# The temperature behind five binding energies

An electron bound to a donor in a semiconductor is held less tightly when free carriers screen the donor's charge. The solid curves come from a numerical solution for a single donor with an exponentially screened Coulomb potential, leaving out overlap between donors. The dashed curve takes a shortcut: it raises the unscreened level by $e^2/(4\pi\varepsilon_0\varepsilon\lambda)$, where $\lambda$ is the screening length and $\varepsilon$ the dielectric constant. The black points, also calculated, play the part of data from a sample held at one temperature $T$ while its free-carrier density $n$ is varied.

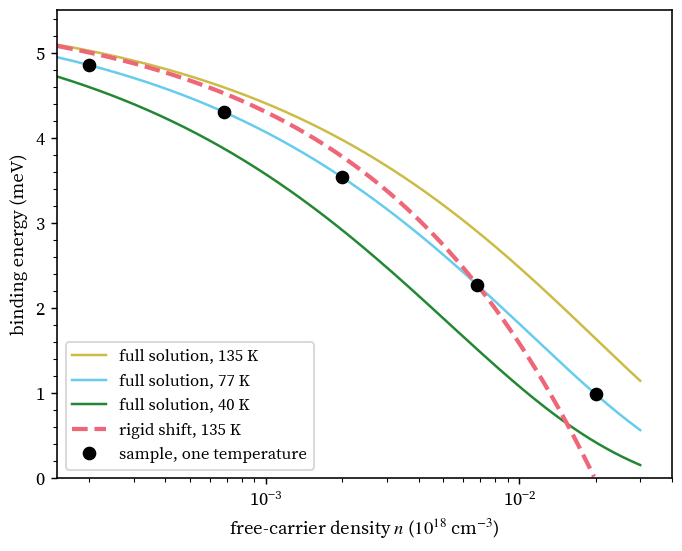

**Question.** Suppose the density calibration was wrong: every black point really belongs at twice the density plotted, with its binding energy unchanged. Roughly what temperature must the sample have had?

- **A.** 39 K
- **B.** 109 K
- **C.** 154 K
- **D.** 270 K

**Answer: C.**

Start with the points as plotted. All five follow one solid curve, and the legend gives its temperature. The corrected points would lie to the right of that curve, each by the same distance on the logarithmic axis. So the question becomes: how does temperature move a solid curve?

Compare the green and yellow curves at a height of 3 meV. Green gets there near $1.8\times10^{-3}$ on the density axis, yellow near $6.1\times10^{-3}$. The ratio is about 3.4, the same as the ratio of their temperatures, $135/40\approx3.4$. Heating slides the curve to the right by the factor by which $T$ has grown.

The reason is that, for a given material, the binding energy in this model depends only on $\lambda$. For dilute carriers,

$$\frac{1}{\lambda^2}\propto\frac{n}{T}.$$

Twice the density therefore needs twice the temperature to leave every binding energy where it was. Doubling the temperature you found in the legend gives 154 K.

The rule is slightly less exact at the dense end, where the Pauli principle begins to weaken the screening. Doubling both $n$ and $T$ makes the carriers a little less degenerate, so they screen a little better than before. The densest point would need a temperature about 3% higher still.

**Why the others fail**

**A** halves the legend temperature instead of doubling it. Cooling strengthens the screening and moves the curve left, as the green curve shows, while the corrected points have moved right.

**B** multiplies the temperature by $\sqrt2$. The square root does belong to the screening length, since $\lambda\propto\sqrt{T/n}$, but $T$ and $n$ stand under the same root. A factor of $\sqrt2$ in temperature makes up for only a factor of $\sqrt2$ in density.

**D** takes 135 K from the dashed curve, which runs through the fourth point, and doubles that. One point can't choose between the two descriptions, but the whole set can. Follow the fall in binding from the height of the first point to that of the last. The points take a factor of 100 in density to make this descent; the dashed curve does it between roughly $3\times10^{-4}$ and $1.3\times10^{-2}$, a factor of little more than 40. A different temperature would slide the dashed curve sideways, but would hardly stretch it, so it can't be made to fit all five points.

Its steepness comes from the shortcut itself. Screening raises the potential by the full constant only close to the donor; farther out the rise is smaller. Applying the full rise everywhere takes away too much binding, and the error grows as $\lambda$ shrinks. The position of the curve thus carries the temperature, while its steepness tells you which description to read that temperature from.

A run of the calculation behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
